# The square-root size effect in a silicon fin

## Premises

**Lecturer:** The attempt on your page is wrong: it lets the loss of thermal conductivity in a fin fall as $1/D$. Its premises are sound, so they come first.

**Student:** The fin has an effective width $D$ of 200 nm and sits at 500 K. Heat flows along it, it is long enough for its ends to add no scattering, and phonons carry all the heat. I use a Debye solid: three branches share one sound speed $v$, and the modes end at the angular frequency $\omega_D$. Each mode holds the classical heat capacity $k_B$, so the heat capacity per volume and angular frequency is

$$C_\omega=\frac{3k_B\,\omega^2}{2\pi^2v^3},\qquad 0<\omega<\omega_D .$$

**Lecturer:** And the scattering?

**Student:** Two rates add. Umklapp scattering contributes $BT\omega^2$ and the walls contribute $v/D$, which defines the effective width:

$$\frac1\tau=BT\omega^2+\frac vD,\qquad k=\frac13\int_0^{\omega_D}C_\omega v^2\tau\,d\omega .$$

**Lecturer:** Which numbers go in?

**Student:** The Debye temperature of silicon is $\Theta=$ 645 K (compiled value, Råsander 2015), and $\omega_D=k_B\Theta/\hbar$ is then 8.44 × 10¹³ rad/s. I assume a speed $v$ of 6000 m/s and an umklapp coefficient $B$ of 2 × 10⁻¹⁹ s/K. Every conductivity and loss below therefore belongs to this model fin.

**Lecturer:** Define one length and one variable. With $u=\omega/\omega_D$, the umklapp mean free path is

$$\Lambda(u)=\frac{v}{BT\omega^2}=\frac{L_{\min}}{u^2},\qquad L_{\min}=\frac{v}{BT\omega_D^2}.$$

The shortest path belongs to the modes at $\omega_D$, and here $L_{\min}$ is 8.41 nm. "Loss" will mean the fraction $1-k/k_0$, where $k_0$ is the conductivity without walls.

## The wrong attempt

**Lecturer:** Now read out the attempt, under the label "wrong".

**Student:** Wrong attempt, step 1. The heat capacity is distributed over $u$ with the normalised weight $3u^2$, so the average mean free path is

$$\langle\Lambda\rangle=\int_0^1 3u^2\,\frac{L_{\min}}{u^2}\,du=3L_{\min}.$$

Wrong attempt, step 2. I give every mode this one path and add the walls:

$$\frac{1}{\Lambda_{\rm fin}}=\frac{1}{3L_{\min}}+\frac1D .$$

Wrong attempt, step 3. The conductivity is proportional to the path, so

$$\left(1-\frac{k}{k_0}\right)_{\rm gray}=\frac{3L_{\min}}{D+3L_{\min}}\;\longrightarrow\;\frac{3L_{\min}}{D}\quad\text{for large }D .$$

For the fin this gives a loss of 0.112. A fin four times as wide would have about a quarter of that loss.

**Lecturer:** That is the wrong answer: a loss of 0.112, falling as $1/D$.

**Student:** I still defend it. Step 1 gives the correct bulk conductivity, since $k_0=\tfrac13Cv\langle\Lambda\rangle$, where $C$ is the total heat capacity per volume. For a very narrow fin, step 2 gives $\Lambda_{\rm fin}\to D$, and every mode does then travel a distance $D$. The formula is right at both ends. Why should it fail in between?

## The symptom

**Lecturer:** Test it with a lower bound that needs no integral. What share of the bulk conductivity comes from an interval $du$?

**Student:** The weight times the path, divided by the average path:

$$\frac{3u^2\,L_{\min}/u^2}{3L_{\min}}\,du=du .$$

The share is flat. Equal frequency intervals carry equal parts of $k_0$.

**Lecturer:** And what fraction of its own contribution does a mode lose to the walls?

**Student:** Its path drops from $\Lambda$ to $1/(1/\Lambda+1/D)$. The lost fraction is

$$\frac{1/D}{1/\Lambda+1/D}=\frac{s^2}{s^2+u^2},\qquad s=\sqrt{\frac{L_{\min}}{D}} .$$

For this fin $s$ is 0.205.

**Lecturer:** That fraction decreases as $u$ grows. Bound it from below on two intervals.

**Student:** Between $0$ and $s$, each mode loses at least $1/2$. Between $s$ and $2s$, each loses at least $1/5$. Both intervals fit inside the spectrum, because $2s$ is below 1 here. They have width $s$ each and the share is flat, so

$$1-\frac{k}{k_0}\;\ge\;\frac s2+\frac s5=\frac{7s}{10}.$$

That is 0.144, and my gray loss is 0.112. My answer lies below a lower bound.

**Lecturer:** This is the symptom. The bound also shows the wrong power: it falls as $D^{-1/2}$, so a loss proportional to $1/D$ must drop beneath it once $D$ is large enough.

**Student:** But the modes that lose half or more have $u<s$. They make up a fraction $s^3$ of all modes, which is 0.00863 here. How can so few modes overturn the average?

**Lecturer:** You counted modes, and the conductivity weights each mode by its path. Those modes hold a fraction $s^3$ of the heat capacity, yet by the flat share they carry a fraction $s$ of the bulk conductivity, which is 0.205.

## The faulty line

**Student:** Then which line is at fault? Step 1 is an honest average.

**Lecturer:** Step 1 stands. Step 2 is the faulty line. The fin needs the average of a function of the path, and step 2 takes the function of the average path. Write the function as

$$f(\Lambda)=\frac{\Lambda}{1+\Lambda/D},\qquad f''(\Lambda)=-\frac{2}{D\,(1+\Lambda/D)^3}<0 .$$

It is concave. Jensen's inequality, for a normalised positive weight and a finite mean, gives

$$\langle f(\Lambda)\rangle<f(\langle\Lambda\rangle),$$

with strict inequality because $\Lambda$ varies over the spectrum. The gray step therefore overstates the conductivity at every finite width.

**Student:** Let me rescue the power at least. I keep the spectrum and expand each mode's loss for a wide fin:

$$\frac{s^2}{s^2+u^2}\approx\frac{s^2}{u^2}.$$

The factor $s^2=L_{\min}/D$ comes out of the integral, and the loss is again proportional to $1/D$.

**Lecturer:** Do the integral that remains, starting from a small lower limit $\varepsilon$.

**Student:** It is

$$s^2\int_\varepsilon^1\frac{du}{u^2}=s^2\left(\frac1\varepsilon-1\right),$$

and it grows without bound as $\varepsilon\to0$. So the coefficient of $1/D$ is infinite.

**Lecturer:** The expansion requires $u\gg s$, and the integral runs through modes with $u<s$ at any finite width. There the expanded form claims a lost fraction above 1, while the unexpanded fraction stays below 1. The divergence tells you that the loss falls more slowly than $1/D$.

## The mended derivation

**Student:** Then I keep the full rate for every mode. Inserting $C_\omega$ and $\tau$ gives

$$k=\frac{k_B}{2\pi^2v}\int_0^{\omega_D}\frac{\omega^2\,d\omega}{BT\omega^2+v/D}.$$

Without the wall term the integrand is the constant $1/(BT)$, so

$$k_0=\frac{k_B\,\omega_D}{2\pi^2v\,BT}.$$

**Lecturer:** Divide the two and use $u$.

**Student:** Dividing numerator and denominator by $BT\omega_D^2$ turns the wall term into $v/(BT\omega_D^2D)=L_{\min}/D=s^2$. Then

$$\frac{k}{k_0}=\int_0^1\frac{u^2}{u^2+s^2}\,du=1-\int_0^1\frac{s^2}{u^2+s^2}\,du .$$

The last integral is $s\arctan(1/s)$, and the result is

$$\boxed{\frac{k}{k_0}=1-s\arctan\frac1s,\qquad s=\sqrt{\frac{L_{\min}}{D}},\qquad L_{\min}=\frac{v}{BT\omega_D^2}}$$

**Lecturer:** Now take the wide fin.

**Student:** For small $s$ I use $\arctan(1/s)=\pi/2-\arctan s$:

$$1-\frac{k}{k_0}=\frac{\pi}{2}\,s-s^2+O(s^4)=\frac{\pi}{2}\sqrt{\frac{L_{\min}}{D}}-\frac{L_{\min}}{D}+O(D^{-2}).$$

The leading loss falls as $D^{-1/2}$. A $1/D$ term does exist, but it comes second and has coefficient $-1$, where my gray formula had $+3$.

**Lecturer:** Check the narrow end too, since you used it to defend the gray formula.

**Student:** For large $s$, $\arctan(1/s)=1/s-1/(3s^3)+\dots$, so

$$\frac{k}{k_0}\to\frac{1}{3s^2}=\frac{D}{3L_{\min}} .$$

The gray formula has the same limit. So the two agree for a very narrow fin, and both reach $k_0$ for an infinitely wide one.

**Lecturer:** They differ in how they approach $k_0$, and the loss measures precisely that approach. Where in the spectrum does the loss arise?

**Student:** The modes with $u<s$ contribute

$$\int_0^s\frac{s^2}{s^2+u^2}\,du=\frac{\pi}{4}\,s .$$

That is half of the leading loss. At the actual width their part of the whole loss is $\pi/[4\arctan(1/s)]$, or 0.574.

**Lecturer:** This explains the square root. The condition $u<s$ means $\Lambda>D$. Since $\Lambda\propto\omega^{-2}$, the frequency at which the path equals the width moves as $D^{-1/2}$, and the flat share turns that frequency directly into a fraction of $k_0$.

## Two more objections

**Student:** I compared widths at the same temperature, and the loss does not quite halve when the width is quadrupled:

| Width | Loss, gray (wrong) | Loss, mended |
|---|---|---|
| $D$ | 0.112 | 0.281 |
| $4D$ | 0.0306 | 0.151 |
| $16D$ | 0.00783 | 0.0779 |

The first fourfold step leaves a fraction 0.537 of the mended loss and the second leaves 0.517. Could the power be something other than one half?

**Lecturer:** Compute the local exponent from the boxed result.

**Student:** With $\ell=s\arctan(1/s)$ and $s\propto D^{-1/2}$,

$$\frac{d\ln\ell}{d\ln D}=-\frac12\left[1-\frac{s}{(1+s^2)\arctan(1/s)}\right].$$

At the fin's width it is −0.428. As $s\to0$ the bracket tends to 1 and the exponent to $-1/2$.

**Lecturer:** Can it reach $-1$ at some other width?

**Student:** The subtracted term is positive, so the bracket is below 1. To see that the bracket is positive, I put $t=1/s$ and compare $\arctan t$ with $t/(1+t^2)$. Both vanish at $t=0$, and their difference has the derivative

$$\frac{d}{dt}\left[\arctan t-\frac{t}{1+t^2}\right]=\frac{2t^2}{(1+t^2)^2}>0 .$$

So the exponent lies between $-1/2$ and $0$ at every finite width. No width gives a $1/D$ loss in this model.

The loss $1-k/k_0$ is plotted against the effective width $D$ on logarithmic axes, with the temperature held at 500 K and $L_{\min}$ at 8.41 nm. As the fin gets wider, the mended curve settles onto the straight line of the leading term $\pi s/2$, while the gray curve falls more steeply and drops ever further below it.

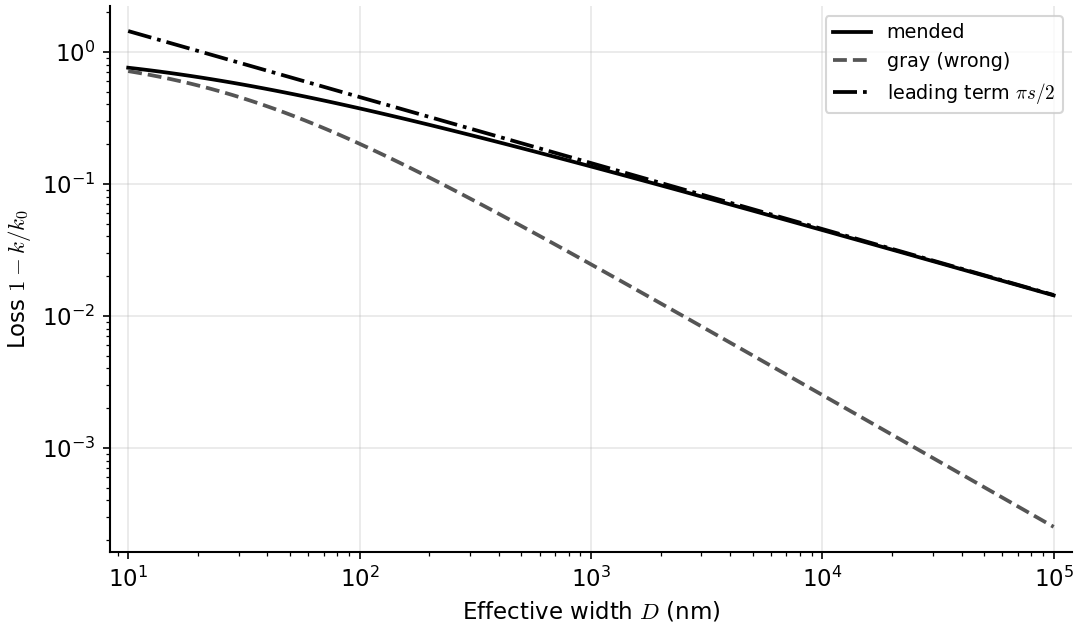

**Lecturer:** And the second objection?

**Student:** The fin's temperature of 500 K is below the Debye temperature of 645 K. The classical heat capacity per mode is then questionable, and perhaps the square root goes with it.

**Lecturer:** Replace that premise and keep both scattering rates. A harmonic mode has the heat capacity $k_BE$, where

$$E(u)=\left[\frac{x/2}{\sinh(x/2)}\right]^2,\qquad x=\frac{\Theta}{T}\,u .$$

Both $k$ and $k_0$ acquire this factor under the integral, so the loss becomes

$$1-\frac{k}{k_0}=\frac{\displaystyle\int_0^1E(u)\,\frac{s^2}{s^2+u^2}\,du}{\displaystyle\int_0^1E(u)\,du}.$$

**Student:** For small $s$ I set $u=sy$ in the numerator. It becomes

$$s\int_0^{1/s}\frac{E(sy)}{1+y^2}\,dy\;\longrightarrow\;\frac{\pi}{2}\,s,$$

because $E\le1$ and $E\to1$ at low frequency. The denominator does not depend on $D$. The power $D^{-1/2}$ survives, and its prefactor is divided by $\int_0^1E\,du$, which is 0.956 here.

**Lecturer:** For the fin, the loss moves from 0.281 to 0.289. The correction increases the loss, so it takes you further from the gray value.

## The size of the error

**Student:** Back to classical modes, then. The model's bulk conductivity at 500 K is 98.4 W/(m K). The fin keeps 70.8 W/(m K), while my gray step promised 87.4 W/(m K).

**Lecturer:** State the error in both quantities.

**Student:** The gray step overstates the fin's conductivity by a factor of 1.23. The loss is 0.281 instead of 0.112, so I understated it by a factor of 2.50.

**Lecturer:** What happens to that last factor in wider fins?

**Student:** The ratio of the mended loss to the gray loss tends to

$$\frac{\pi s/2}{3s^2}=\frac{\pi}{6s}=\frac{\pi}{6}\sqrt{\frac{D}{L_{\min}}},$$

which grows without bound. The relative error in the loss gets worse as the fin gets wider, even though both conductivities approach $k_0$.

**Lecturer:** Turn that into a design width. Let the tolerated loss be 0.1 at the same temperature.

**Student:** The gray formula asks for

$$D_{\rm gray}=3L_{\min}\left(\frac1\ell-1\right),$$

which is 227 nm. The mended formula requires solving $s\arctan(1/s)=\ell$. The root is $s=$ 0.0665, and $D=L_{\min}/s^2$ is 1904 nm. My design would have been too narrow by a factor of 8.38.

**Lecturer:** And what loss would the fin of width $D_{\rm gray}$ have?

**Student:** Inserting that width into the boxed formula gives 0.266, against the tolerated 0.1. The gray step would approve a fin that misses its target. The mended width meets it under the stated premises: classical Debye modes with one speed, an umklapp rate $BT\omega^2$ down to zero frequency, and an added wall rate $v/D$.